# When the gas is stirred but the wafer sits behind a diffusion layer

Dear colleague,

The composition formula for a stirred SiGe reactor uses perfect mixing twice: once for the gas that leaves the chamber, and once for the gas that touches the wafer. I keep the first use here and drop the second. At 1 percent silane conversion the resulting correction to the film's Ge/Si ratio is about one percent in the model below, which is 0.47 times the depletion term that the formula was written to describe.

## The stirred result

Let $x$ be the germanium fraction of the film and $y=x/(1-x)$ its Ge/Si atom ratio. Silane and germane enter with molar flows $F_S$ and $F_G$, and $r_{\rm in}=F_G/F_S$. Each molecule carries one Si or Ge atom. Let $u$ be the fraction of the silane that is consumed and $v$ the fraction of the germane. The premises are steady state, deposition on the wafer alone, and no etching or gas-phase reaction. The atom balance then gives

$$y=\frac{vF_G}{uF_S}=r_{\rm in}\frac{v}{u}.$$

The surface law is $y=m\,p_G/p_S$, with constant $m$ and with the partial pressures taken at the surface. If the whole chamber is uniform, these are also the pressures in the outlet stream, so $p_G/p_S=r_{\rm in}(1-v)/(1-u)$. Inserting $v=uy/r_{\rm in}$ and solving for $y$ gives

$$y_0=\frac{m\,r_{\rm in}}{1+(m-1)u}.$$

This ratio runs from $m\,r_{\rm in}$ at $u\to0$ to $r_{\rm in}$ at $u\to1$.

## Where the assumption enters

The atom balance does not need mixing. Mixing enters when the outlet pressures are put into the surface law. That step contains two statements: the outlet gas has the composition of the bulk gas in the chamber, and the bulk gas has the composition of the gas at the surface. The second one conflicts with growth by diffusion through a stagnant layer, because a finite flux to the wafer needs a concentration difference across that layer.

So let the bulk stay perfectly mixed, and put a stagnant layer of thickness $\ell$ between it and a wafer of area $A$. I take ideal gas at one temperature $T$ and total pressure $P$, precursors dilute enough that flow normal to the wafer can be left out, and constant diffusion coefficients $D_S$ and $D_G$ in the carrier gas. The steady profile in the layer is then linear. For species $i$, with consumed fraction $u_i$ (so $u_S=u$ and $u_G=v$), the flux to the wafer is

$$J_i=\frac{u_iF_i}{A}=k_i\,(c_i^{\rm bulk}-c_i^{\rm surf}),\qquad k_i=\frac{D_i}{\ell}.$$

## The corrected composition

Let $Q$ be the volume flow at the outlet, measured at $T$ and $P$. What is not consumed leaves with the bulk concentration, so $c_i^{\rm bulk}=F_i(1-u_i)/Q$. Subtracting $J_i/k_i$ gives

$$c_i^{\rm surf}=\frac{F_i}{Q}\bigl[1-(1+\beta_i)u_i\bigr],\qquad \beta_i=\frac{Q}{A\,k_i}=\frac{Q\,\ell}{A\,D_i}.$$

The number $\beta_i$ compares two volume flows: the one that sweeps the chamber, and the one that diffusion can deliver to the wafer. The surface law now reads

$$y=m\,r_{\rm in}\,\frac{1-(1+\beta_G)v}{1-(1+\beta_S)u}.$$

With $v=uy/r_{\rm in}$ this is linear in $y$, and its solution is

$$y=\frac{m\,r_{\rm in}}{1+(m-1)u+Bu},\qquad B=m\beta_G-\beta_S.$$

Setting both $\beta_i$ to zero restores $y_0$. To first order in the $\beta_i$, the correction is

$$\frac{y-y_0}{y_0}\simeq-\varepsilon,\qquad \varepsilon=\frac{Bu}{1+(m-1)u}.$$

The full relative change is $-\varepsilon/(1+\varepsilon)$. Since $dx/dy=(1-x)^2$, the first-order shift of the germanium fraction is $-x_0(1-x_0)\,\varepsilon$, where $x_0=y_0/(1+y_0)$.

Three consequences follow.

- **Sign.** The layer lowers the germanium content when $B>0$, that is, when $m>D_G/D_S$. The surface then draws germane down across the layer by a larger fraction than silane.
- **Equal diffusion coefficients.** With $\beta_S=\beta_G=\beta$ one has $B=(m-1)\beta$, so the layer replaces $u$ by $(1+\beta)u$ in the stirred formula. At $\beta=1$ the depletion term doubles.
- **The far end.** The surface concentration of silane reaches zero at $u=1/(1+\beta_S)$, and that of germane reaches zero at the same point. The film ratio there is $r_{\rm in}(1+\beta_S)/(1+\beta_G)$. This replaces the stirred end point $y=r_{\rm in}$ at $u=1$.

## Size at 1 percent silane conversion

The numbers that follow belong to a model reactor, and all of its parameters are assumed:

| Assumed parameter | Value |
|---|---|
| surface factor $m$ | 3 |
| inlet ratio $r_{\rm in}$ | 0.1 |
| temperature $T$ | 900 K |
| total pressure $P$ | 2500 Pa |
| total molar flow at the outlet | 0.015 mol/s |
| wafer diameter | 300 mm |
| layer thickness $\ell$ | 1 cm |
| $D_S$ at $T$ and $P$ | 150 cm²/s |
| $D_G$ at $T$ and $P$ | 140 cm²/s |

The ideal gas law turns the molar flow into $Q=$ 0.0449 m³/s. The transfer capacity for silane is $A\,k_S=$ 0.106 m³/s. Hence $\beta_S=$ 0.423, $\beta_G=$ 0.454 and $B=$ 0.938.

The stirred formula gives $y_0=$ 0.2941, or $x_0=$ 22.73 percent germanium. The first-order correction lowers $y$ by 0.919 percent of its value; the full expression lowers it by 0.911 percent. The germanium content becomes 22.57 percent, a drop of 0.160 percentage points.

Compare this with the shift that the stirred formula itself predicts. Without any depletion the film would have $y=m\,r_{\rm in}=$ 0.300, and bulk depletion lowers that by 1.96 percent. In the denominator of $y$, the layer adds $Bu=$ 0.00938 to a bulk term $(m-1)u=$ 0.0200. The correction is therefore small against the composition but not against the depletion shift.

The layer thickness sets the scale, because both $\beta_i$ are proportional to $\ell$. With everything else fixed, including $u$, the model gives:

| $\ell$ relative to the assumed value | $\beta_S$ | $y$ | $x$ in percent |
|---|---|---|---|
| 0 | 0 | 0.2941 | 22.73 |
| 1/2 | 0.212 | 0.2928 | 22.65 |
| 1 | 0.423 | 0.2914 | 22.57 |
| 2 | 0.847 | 0.2888 | 22.41 |
| 4 | 1.69 | 0.2837 | 22.10 |

Pressure does not appear among the levers. At fixed molar flow and temperature, $Q$ is proportional to $1/P$. In a dilute gas the kinetic theory makes $D_i$ proportional to $1/P$ as well. The two factors cancel in $\beta_i$ if $\ell$ is held fixed.

## Why low conversion does not remove it

It is tempting to argue that a small $u$ guarantees $y=m\,r_{\rm in}$. That holds if $u$ goes to zero at fixed $\beta_i$. It does not hold if you reach low conversion by raising the flow. To see this, write

$$b=\beta_Su=\frac{J_S}{k_S\,(F_S/Q)}.$$

This is the concentration drop of silane across the layer, divided by the silane concentration that the outlet would have without any consumption. Now raise $Q$ and both precursor flows in proportion, and hold $J_S$, $\ell$, $T$ and $P$ fixed. Then $u$ falls as $1/Q$, but $b$ stays where it was. With $\kappa=D_S/D_G$ the composition obeys

$$\frac1y=\frac{1+(m\kappa-1)\,b}{m\,r_{\rm in}}+\frac{m-1}{m\,r_{\rm in}}\,u .$$

At infinite flow the second term vanishes and the first keeps its layer part. For the model reactor, starting from the conditions above, the limit is $y=$ 0.2972 instead of 0.300. The faster flow has removed the depletion of the bulk, while the depletion across the layer remains.

The two curves with a layer meet at $u=$ 1 percent and separate towards low conversion: at fixed $\beta_i$ the film ratio rises to the stirred limit $m\,r_{\rm in}$, but when the flow is raised at fixed $J_S$ it ends below that limit. Plotted is $y$ against $u$ for the model reactor, with $m=$ 3 and $r_{\rm in}=$ 0.1 in all three curves. The first layer curve holds $\beta_S=$ 0.423 and $\beta_G=$ 0.454 fixed, the second $b=$ 0.00423.

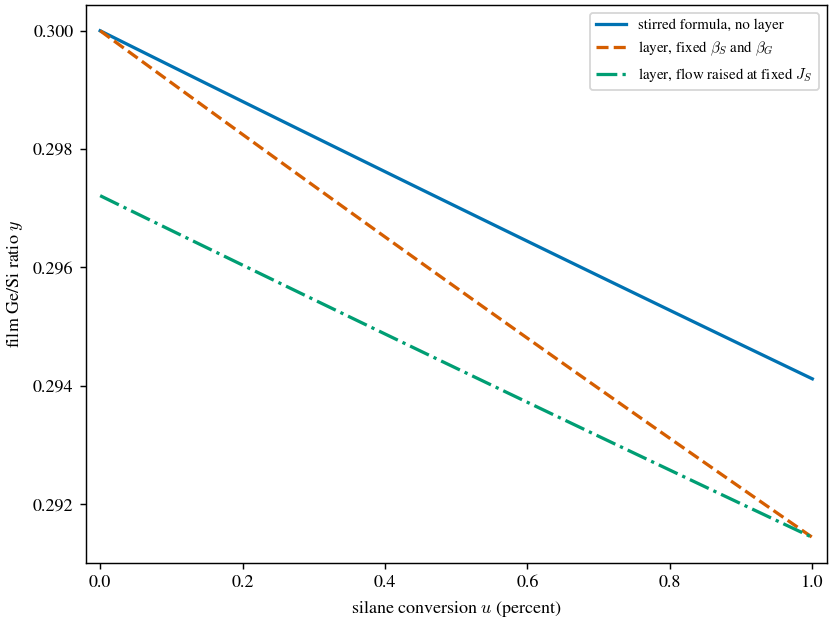

## What this does to your value of $m$

Suppose you measure $y$ and $u$ in one run and solve the stirred formula for the surface factor. You obtain

$$m_{\rm app}=\frac{y(1-u)}{r_{\rm in}-yu}=\frac{m}{1+Bu/(1-u)}.$$

In the model reactor this gives 2.972 where the surface has 3. The error has the sign of $-B$, so for $m>D_G/D_S$ the apparent factor is too low.

A series of runs separates the two effects. Vary the flow as in the previous section, at fixed $J_S$ and $\ell$, and plot $1/y$ against $u$. The slope $s=(m-1)/(m\,r_{\rm in})$ contains no layer quantity, so

$$m=\frac{1}{1-r_{\rm in}\,s}.$$

The intercept at $u=0$, multiplied by $m\,r_{\rm in}$, equals $1+(m\kappa-1)b$. An excess over 1 measures the layer for $m\kappa>1$. If the intercept gives exactly 1 and $m\kappa\neq1$, then $b=0$, and the second use of perfect mixing was justified in your reactor.